# Tapping phase as a measure of dissipated energy

## Premises and conventions

I want the energy that a tapping tip loses to the sample in each cycle, expressed through the amplitude and phase of its motion. The tip displacement $z$ is measured from the rest position of the undriven cantilever far from the sample. Displacements and forces count as positive away from the sample, whose base is at rest. I use four premises.

**P1. One linear mode.** The cantilever is an oscillator with stiffness $k$, effective mass $m$, natural angular frequency $\omega_0=\sqrt{k/m}$ and quality factor $Q$. Its viscous damping coefficient is $\gamma=m\omega_0/Q=k/(Q\omega_0)$. These constants are independent of the distance to the sample. Every additional force caused by the sample belongs to the tip–sample force $F_{ts}$, which may depend on position, velocity and history.

**P2. A fixed drive.** A force $F_0\cos\omega t$ acts on the tip, with the same $F_0$ near the sample and far from it. I write $u=\omega/\omega_0$. The equation of motion is

$$m\ddot z+\gamma\dot z+kz=F_0\cos\omega t+F_{ts}. \tag{1}$$

**P3. A steady state.** The motion repeats with the drive period $T=2\pi/\omega$, and $F_{ts}$ is piecewise continuous in time. Position and velocity are then continuous, and I can expand

$$z(t)=z_0+A\cos(\omega t-\varphi)+\sum_{n\ge2}A_n\cos(n\omega t-\varphi_n), \tag{2}$$

with $A>0$. The angle $\varphi$ is the **lag** of the fundamental behind the driving force.

**P4. Nearly sinusoidal motion.** The harmonic content of the velocity,

$$\varepsilon=\sum_{n\ge2}\frac{n^2A_n^2}{A^2},$$

is much smaller than 1. I carry $\varepsilon$ through the energy balance and drop it at the end, so that the error made is explicit.

The dissipated energy is the net work done by the tip against the tip–sample force in one period:

$$E_{\rm dis}=-\int_0^T F_{ts}\,\dot z\,dt. \tag{3}$$

It is positive when the cantilever loses energy. A force derived from a potential $U(z)$ contributes $U(z(T))-U(z(0))=0$, however nonlinear it is.

## The free cantilever fixes the drive force

I first eliminate $F_0$ in favour of an amplitude. With $F_{ts}=0$, I insert $z=\mathrm{Re}(Ze^{i\omega t})$ into (1). Since $m\omega^2=ku^2$ and $\gamma\omega=ku/Q$,

$$Z=\frac{F_0/k}{1-u^2+iu/Q}.$$

At $u=1$ this gives $Z=-iQF_0/k$, a lag of $\pi/2$. I define the **free resonant amplitude** $A_0$ as $|Z|$ at $\omega=\omega_0$, so that

$$F_0=\frac{kA_0}{Q}. \tag{4}$$

If the free amplitude $A_f=|Z|$ is recorded at another drive frequency, with the same $F_0$, the same solution gives the conversion

$$A_0=A_f\sqrt{Q^2(1-u^2)^2+u^2}.$$

## Energy balance over one period

I multiply (1) by $\dot z$. The inertial and spring terms combine into a time derivative:

$$\frac{d}{dt}\left(\tfrac12m\dot z^2+\tfrac12kz^2\right)+\gamma\dot z^2=F_0\dot z\cos\omega t+F_{ts}\dot z.$$

By P3 the bracket has the same value at $t=0$ and $t=T$. Integration over one period and the definition (3) therefore give

$$W_{\rm dr}=W_\gamma+E_{\rm dis}, \tag{5}$$

where $W_{\rm dr}=\int_0^TF_0\dot z\cos\omega t\,dt$ is the work of the drive and $W_\gamma=\int_0^T\gamma\dot z^2dt$ is the loss to the cantilever's own damping. Both integrals need the velocity, which from (2) is

$$\dot z=-A\omega\sin(\omega t-\varphi)-\sum_{n\ge2}n\omega A_n\sin(n\omega t-\varphi_n).$$

**Work of the drive.** The terms with $n\ge2$ are orthogonal to $\cos\omega t$ over a period and drop out. In the fundamental I expand

$$-\sin(\omega t-\varphi)=\sin\varphi\cos\omega t-\cos\varphi\sin\omega t.$$

The product $\sin\omega t\cos\omega t$ integrates to zero, and $\cos^2\omega t$ integrates to $T/2=\pi/\omega$. With (4),

$$W_{\rm dr}=\pi F_0A\sin\varphi=\frac{\pi kAA_0}{Q}\sin\varphi. \tag{6}$$

**Loss to cantilever damping.** In $\dot z^2$ the cross terms between different harmonics integrate to zero, and each squared sine integrates to $\pi/\omega$. Hence

$$W_\gamma=\pi\gamma\omega\Big(A^2+\sum_{n\ge2}n^2A_n^2\Big)=\frac{\pi kA^2}{Q}\,u\,(1+\varepsilon). \tag{7}$$

The mean deflection $z_0$ is absent from both results because it carries no velocity.

## The phase relation

I put (6) and (7) into (5) and divide by $\pi kAA_0/Q$:

$$\sin\varphi=u\,\frac{A}{A_0}(1+\varepsilon)+\frac{QE_{\rm dis}}{\pi kAA_0}. \tag{8}$$

So far I have used P1 to P3. Dropping $\varepsilon$ by P4 gives the result:

$$\boxed{\;\sin\varphi=\frac{\omega}{\omega_0}\frac{A}{A_0}+\frac{QE_{\rm dis}}{\pi kAA_0}\;} \tag{9}$$

Solved for the energy, it reads

$$E_{\rm dis}=\frac{\pi kAA_0}{Q}\left(\sin\varphi-\frac{\omega}{\omega_0}\frac{A}{A_0}\right). \tag{10}$$

No force law for $F_{ts}$ has entered. I draw three consequences.

1. **Error from the harmonics.** Comparison with (8) shows that (10) overestimates the loss by $\pi kA^2u\varepsilon/Q$. The relative error in $E_{\rm dis}$ is small when $u\varepsilon A/A_0$ is small against the bracket in (10).
2. **Meaning of phase contrast.** If $A$ is held constant during a scan, at fixed drive, the first term of (9) is constant. Two places on the sample then differ in loss by $\Delta E_{\rm dis}=(\pi kAA_0/Q)\,\Delta(\sin\varphi)$.
3. **The lossless case.** For $E_{\rm dis}=0$ the lag is $\arcsin(uA/A_0)$ or $\pi-\arcsin(uA/A_0)$. At fixed $A$, a change in the stiffness of a lossless sample leaves these two values unchanged.

## Which of the two angles occurs

Equation (9) does not distinguish $\varphi$ from $\pi-\varphi$, so I need $\cos\varphi$ as well. I multiply (1) by $A\cos(\omega t-\varphi)$ and average over a period, denoting the average by angle brackets. The damping term, the mean deflection and the harmonics vanish by orthogonality, leaving

$$\tfrac12k(1-u^2)A^2=\tfrac12F_0A\cos\varphi+V,\qquad V=\langle F_{ts}\,A\cos(\omega t-\varphi)\rangle.$$

With (4) this becomes

$$\cos\varphi=Q(1-u^2)\frac{A}{A_0}-\frac{2QV}{kAA_0}. \tag{11}$$

For $E_{\rm dis}\ge0$, equation (9) gives $\sin\varphi>0$, so I take $0<\varphi<\pi$. A repulsive force acting near the lower turning point, where $\cos(\omega t-\varphi)<0$, makes $V$ negative. At $u=1$ it therefore selects $\varphi<\pi/2$. An attractive force acting there selects $\varphi>\pi/2$. At fixed amplitude, added dissipation raises $\sin\varphi$ and moves the lag toward $\pi/2$ on either branch.

## A check with a linear interaction

For $F_{ts}=-\kappa z-c\dot z$, with $k+\kappa>0$ and $c\ge0$, the steady motion is sinusoidal and has the complex amplitude

$$Ae^{-i\varphi}=\frac{F_0}{k+\kappa-m\omega^2+i\omega(\gamma+c)}.$$

The imaginary part of the reciprocal gives $\sin\varphi=\omega(\gamma+c)A/F_0$. The definition (3) gives $E_{\rm dis}=\pi c\omega A^2$. By (4), the two terms on the right of (9) are then $\gamma\omega A/F_0$ and $c\omega A/F_0$, and their sum reproduces the direct solution.

## Illustration: a silicon tip on a model PMMA resist

**Parameters.** I assume a cantilever with $k$ = 40 N/m, $Q$ = 400 and $\omega_0/2\pi$ = 300 kHz, and an assumed tip radius $R$ = 10 nm. It is driven at $\omega=\omega_0$ with $A_0$ = 20 nm. The sample height is set so that $A$ = 15 nm, giving $r=A/A_0$ = 0.750.

I represent the resist by a model polymer with an assumed Young's modulus $E_p$ = 3 GPa, an assumed Poisson ratio $\nu_p$ = 0.35 and an assumed viscous coefficient $\eta$ = 500 Pa s. The results below belong to this model and are not measured properties of PMMA.

For silicon I use the compiled values $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa (Oses 2018). I treat the tip as isotropic, with the Voigt averages $K=(C_{11}+2C_{12})/3$ and $G=(C_{11}-C_{12}+3C_{44})/5$. Its plane-strain modulus is $M=4G\,(K+G/3)/(K+4G/3)$ = 174 GPa. The contact modulus, defined by $1/E^*=1/M+(1-\nu_p^2)/E_p$, is $E^*$ = 3.35 GPa.

**Force law.** With the undeformed surface at $z_s$, the indentation is $\delta=z_s-z$. I assume no force for $\delta\le0$. For $\delta>0$, on approach and retraction alike, I assume a Hertz term plus a viscous term:

$$F_{ts}=\tfrac43E^*\sqrt R\,\delta^{3/2}-\eta\sqrt{R\delta}\;\dot z.$$

**The two integrals.** I evaluate this force on the sinusoid $z=z_0-A\cos\theta$, where $\theta=\omega t-\varphi-\pi$. Contact lasts for $|\theta|<\theta_c$, with $\delta=A(\cos\theta-\cos\theta_c)$ and $\dot z=A\omega\sin\theta$. The Hertz term derives from a potential and drops out of (3), so

$$E_{\rm dis}=\eta\omega\sqrt R\,A^{5/2}J,\qquad J=\int_{-\theta_c}^{\theta_c}\sqrt{\cos\theta-\cos\theta_c}\,\sin^2\theta\,d\theta. \tag{12}$$

The viscous term is odd in $\theta$ and drops out of $V$. For the Hertz term, an integration by parts with vanishing boundary terms gives

$$\int_{-\theta_c}^{\theta_c}(\cos\theta-\cos\theta_c)^{3/2}\cos\theta\,d\theta=\tfrac32J,$$

and therefore

$$V=-\frac1\pi E^*\sqrt R\,A^{5/2}J=-\frac{E^*}{\pi\eta\omega}E_{\rm dis}.$$

**The phase.** I use this ratio to eliminate $E_{\rm dis}$ and $V$ between (9) and (11) at $u=1$:

$$\sin\varphi-r=b\cos\varphi,\qquad b=\frac{\eta\omega_0}{2E^*}.$$

Since $\sin\varphi-b\cos\varphi=\sqrt{1+b^2}\,\sin(\varphi-\arctan b)$, the root with $\cos\varphi>0$, which $V<0$ requires, is

$$\varphi=\arctan b+\arcsin\frac{r}{\sqrt{1+b^2}}.$$

Here $b$ = 0.141 and $\varphi$ = 56.0°. A lossless sample at the same amplitude would give 48.6° on this branch.

Compared with a lossless sample, the model polymer gives a larger lag at every amplitude below $A_0$, as the plot of $\varphi$ against $A$ shows for $\eta$ = 500 Pa s and for twice that value, with $\omega=\omega_0$, $A_0$ = 20 nm and $E^*$ = 3.35 GPa held fixed. The excess is close to $\arctan b$ at small amplitudes and vanishes as $A\to A_0$, where all three curves approach a lag of $\pi/2$. The lag also rises with $A$ when nothing is lost, so a phase reading measures the loss only together with the amplitude.

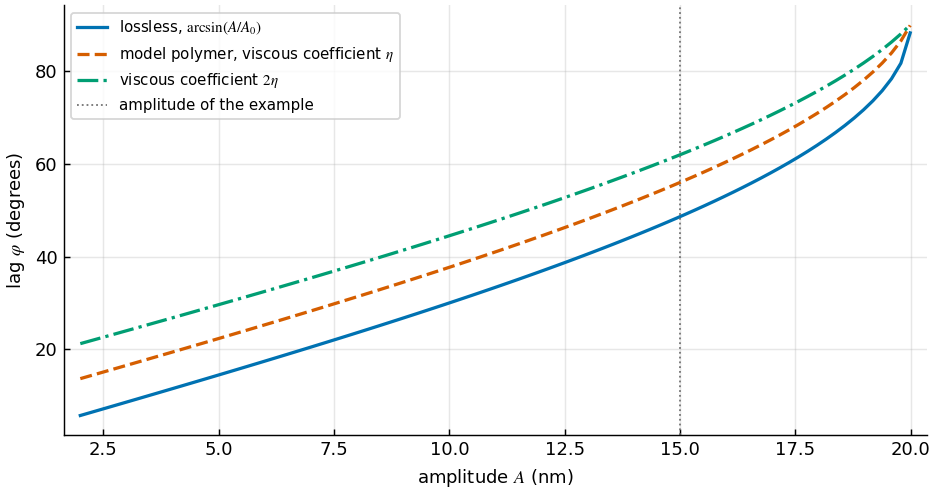

**The energy.** At this lag the drive supplies $W_{\rm dr}$ = 487 eV per cycle, and the cantilever damping takes $W_\gamma$ = 441 eV. Equation (10) assigns the difference to the contact: $E_{\rm dis}$ = 46.3 eV. Because $J$ increases with $\theta_c$, equation (12) fixes a single contact half-angle, $\theta_c$ = 0.320 rad. The greatest indentation is $A(1-\cos\theta_c)$ = 0.763 nm.

**Consistency with P4.** Let $F_n$ be the amplitude of the $n$th harmonic of $F_{ts}$. At $u=1$, equation (1) gives $A_n\le F_n/[k(n^2-1)]$ for $n\ge2$. For these $n$ we have $n/(n^2-1)\le2/3$, and Parseval's theorem gives $\sum_{n\ge2}F_n^2\le2\langle F_{ts}^2\rangle$. Together these yield

$$\varepsilon\le\frac{8\langle F_{ts}^2\rangle}{9k^2A^2}.$$

Evaluated on the sinusoidal trajectory, the right side is 1.5 × 10⁻⁵. The corresponding term $r\varepsilon$ in (8) is less than a thousandth of the dissipation term, which is 0.0787.

In this model, the increase of 7.4° in the lag over its lossless value thus measures a loss of 46.3 eV, or 7.41 × 10⁻¹⁸ J, per tap.